Dear colleague,

For band-to-band transitions in your InGaAsP layer, the ratio of spontaneous to stimulated coefficient grows as $E^2$ times the index factors when the field is measured as photon number per volume and energy. The first derivation below is wrong and ends with $E^3$; the mended one follows it.

**Conventions.** State 1 lies in the valence band and state 2 in the conduction band, with $E=E_2-E_1>0$ and electron occupations $f_1$, $f_2$. $P(E)$ is the number of photons per unit volume and unit photon energy, in an isotropic, unpolarised field that is smooth across the transition. Per pair of states, the rates in s$^{-1}$ are

- absorption: $B_{12}f_1(1-f_2)P$
- stimulated emission: $B_{21}f_2(1-f_1)P$
- spontaneous emission: $A_{21}f_2(1-f_1)$

The coefficients are taken to be independent of temperature and occupation. The medium is isotropic and lossless, with index $n(E)$ and group index $n_g=n+E\,dn/dE$, both held fixed as the temperature varies.

## Wrong attempt

> **This derivation is wrong.** In equilibrium, upward and downward rates balance, so
> $$P=\frac{A_{21}}{B_{12}e^{E/k_BT}-B_{21}}.$$
> For the thermal field, insert Planck's law:
> $$P=\frac{8\pi n^2n_gE^3}{h^2c^3}\,\frac{1}{e^{E/k_BT}-1}.$$
> Comparison at all temperatures gives $B_{12}=B_{21}$ and
> $$\frac{A_{21}}{B_{21}}=\frac{8\pi n^2n_gE^3}{h^2c^3}\qquad\text{(wrong)}.$$

## The symptom

$A_{21}$ and $B_{21}P$ are both rates in s$^{-1}$, so $A_{21}/B_{21}$ must have the unit of $P$, which is J$^{-1}$ m$^{-3}$. The attempt's ratio has the unit J s m$^{-3}$.

## The faulty line

The fault is the insertion of Planck's law. Its right-hand side is the photon energy per unit volume and unit frequency, $u_\nu$. With $E=h\nu$, each photon carries energy $E$, and $dE=h\,d\nu$, so
$$u_\nu=E\,P\,\frac{dE}{d\nu}=hE\,P.$$
Setting $P=u_\nu$ therefore inserts a spurious factor $hE$. The $E^3$ formula belongs to a different coefficient, $B^{(u)}=B_{21}/(hE)$, defined so that $B^{(u)}u_\nu=B_{21}P$.

## Mended derivation

**Occupations.** In equilibrium both states share one Fermi level $\mu$, with $f_i=1/(e^{(E_i-\mu)/k_BT}+1)$. Since $(1-f_i)/f_i=e^{(E_i-\mu)/k_BT}$,
$$\frac{f_1(1-f_2)}{f_2(1-f_1)}=e^{E/k_BT}.$$
The Fermi level has cancelled. This gives the balance used above,
$$P=\frac{A_{21}}{B_{12}e^{E/k_BT}-B_{21}}.$$

**Photons.** With two polarisations, the number of modes per unit volume with wavenumber below $k$ is $k^3/(3\pi^2)$. Here $k=2\pi nE/(hc)$ and $dk/dE=2\pi n_g/(hc)$, so the mode density per unit energy is
$$G(E)=\frac{k^2}{\pi^2}\frac{dk}{dE}=\frac{8\pi n^2n_gE^2}{h^3c^3}.$$
Multiplying by the Bose–Einstein occupation gives $P=G/(e^{E/k_BT}-1)$.

**Comparison.** Equating the two forms of $P$ yields
$$(A_{21}-GB_{12})\,e^{E/k_BT}=A_{21}-GB_{21}.$$
This holds at two different temperatures, so both brackets vanish:
$$\boxed{B_{12}=B_{21},\qquad \frac{A_{21}}{B_{21}}=\frac{8\pi n^2n_gE^2}{h^3c^3}}$$

**Under injection.** The coefficients do not depend on occupation, so they carry over when the bands have separate quasi-Fermi levels. Because $f_2(1-f_1)-f_1(1-f_2)=f_2-f_1$, the net stimulated emission rate per pair is
$$R=B_{21}(f_2-f_1)P=\frac{A_{21}}{G}(f_2-f_1)P.$$

## Size of the error at your wavelength

At a vacuum wavelength of 1550 nm the photon energy is 0.800 eV. For a model InGaAsP layer I assume $n=$ 3.5 and $n_g=$ 3.8.

| Units | Right $A_{21}/B_{21}$ | Wrong $A_{21}/B_{21}$ | Wrong number / right number |
|---|---|---|---|
| J, m, s | 2.45 × 10³⁹ J$^{-1}$ m$^{-3}$ | 2.08 × 10⁻¹³ J s m$^{-3}$ | 8.49 × 10⁻⁵³ |
| eV, cm, s | 3.93 × 10¹⁴ eV$^{-1}$ cm$^{-3}$ | 1.30 eV s cm$^{-3}$ | 3.31 × 10⁻¹⁵ |

The last column is $hE$ expressed in each set of units. It changes with the units because the two ratios are different kinds of quantity.

A unit-free error appears when you calibrate $A_{21}/B_{21}$ at 1550 nm and use the formula to carry it to a pair of states at 1450 nm. The index factors are common to both formulas, so the wrong scaling exceeds the right one by the ratio of photon energies, 1.069. The transferred $A_{21}/B_{21}$ is then 6.90 % too large, and a $B_{21}$ deduced from a known $A_{21}$ is 6.45 % too small.

The ratio $A_{21}/B_{21}$, divided by its value at the calibration wavelength of 1550 nm, is plotted against the vacuum wavelength of the pair of states to which it is carried, with $n=$ 3.5 and $n_g=$ 3.8 held fixed. The right and wrong scalings agree at the calibration wavelength. Toward shorter wavelengths the wrong curve rises increasingly above the right one, and at longer wavelengths it lies below.

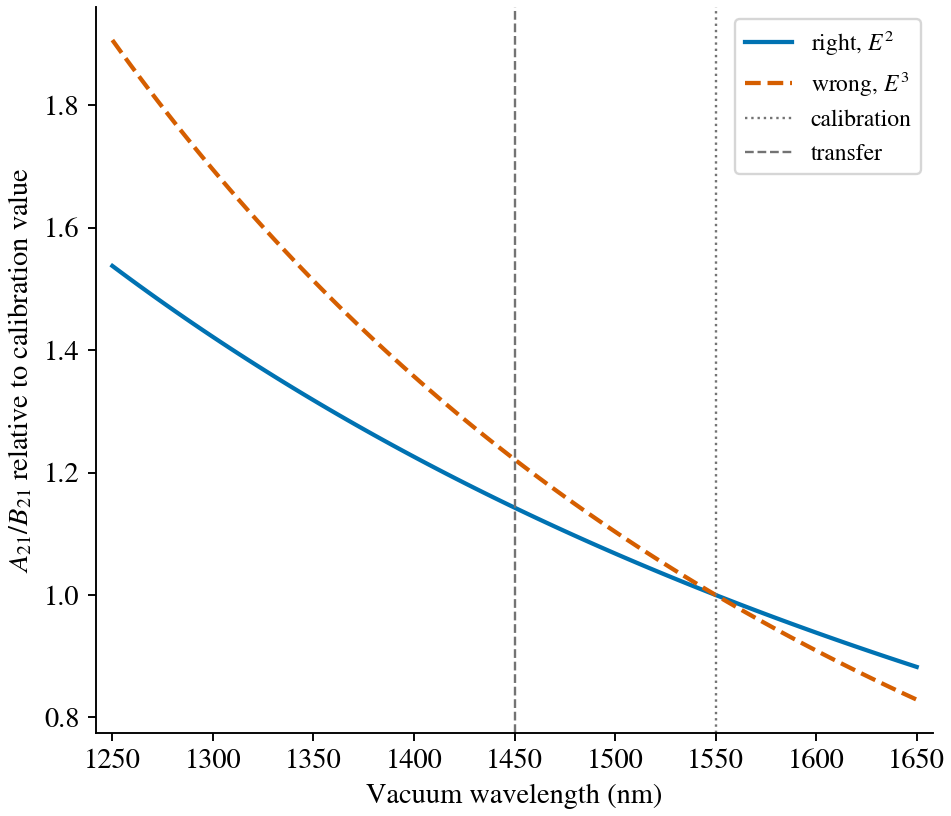

